# Oral examination: a dark ring behind a pore

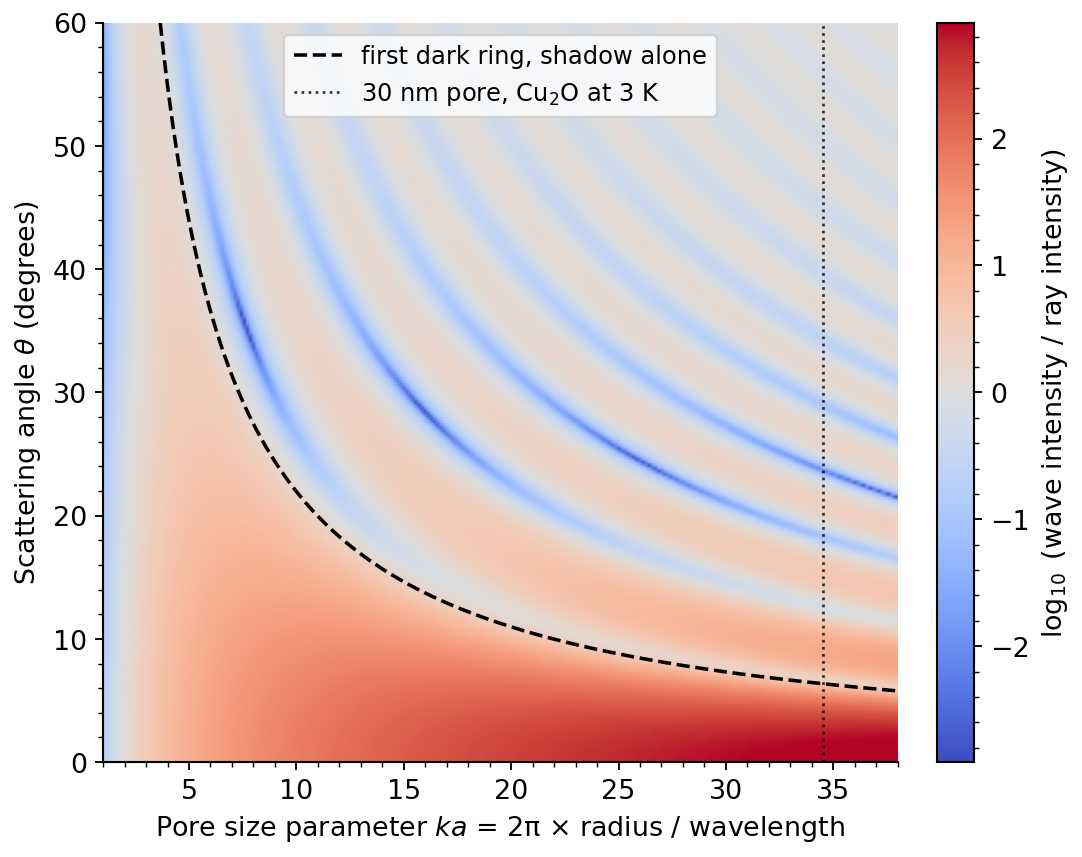

**Examiner:** The map is calculated for a scalar elastic wave meeting one smooth, spherical, empty pore. What does grey mean?

**Student:** Zero on the logarithmic scale. The wave sends as much intensity in that direction as rays reflected from the sphere would. Red is more, blue is less.

**Examiner:** Go up the dotted line. What happens at the dashed curve?

**Student:** The red fades to a pale colour. Diffraction around the pore produces a shadow wave, strongest near the forward direction, and the dashed curve marks its first zero.

**Examiner:** Continue to the darkest valley on the dotted line. What is it?

**Student:** A later zero of the same shadow wave. With no shadow wave, there is little intensity.

**Examiner:** The shadow wave also vanished at the dashed curve. Compare the two colours.

**Student:** The first is pale, the second deep blue. So I was wrong: removing the shadow wave leaves the reflected wave, which by itself should give roughly grey. Deep blue needs something that removes the reflection too.

**Examiner:** How completely?

**Student:** The colour there is about −2 or lower, so at most about a hundredth of the ray intensity survives. In amplitude that is a tenth. If the shadow wave cancels the reflected wave, their amplitudes must match to within about ten per cent, with opposite signs.

## Cancelled or absent?

**Examiner:** "If". Give me the rival explanation.

**Student:** Both waves might be weak at that angle. The map shows only the intensity of their sum, so one dark spot can't separate "two equal waves cancel" from "neither wave is there".

**Examiner:** Plan a calculation that can.

**Student:** I'd reverse the reflected wave and leave the shadow wave nearly alone. The pore has a free surface, where the radial slope of the wave is zero. I'd replace it by a clamped sphere of the same radius, where the wave itself is zero. That reverses the sign of the reflection. The shadow wave is set mainly by the blocked disc, which hasn't changed.

**Examiner:** What changes in the program?

**Student:** Each partial wave $l$ has a phase shift $\delta_l$. With $j_l$ and $y_l$ the spherical Bessel functions, $k$ the wavenumber and $a$ the radius, I'd replace

$$\tan\delta_l=\frac{j_l'(ka)}{y_l'(ka)}\quad\text{by}\quad\tan\delta_l=\frac{j_l(ka)}{y_l(ka)}.$$

Then I'd recompute the whole column at the dotted line.

**Examiner:** And your predictions at the angle of the dark valley?

**Student:** If both waves are weak, it stays dark. If they cancel, they now add: ideally twice the amplitude, four times the ray intensity, and a colour value of $\log_{10}4\approx0.6$.

**Examiner:** Would you insist on 0.6?

**Student:** No. The wall also alters the waves that graze the edge, which can shift the phases. But I don't need the exact value: the test is whether the valley fills in at that angle.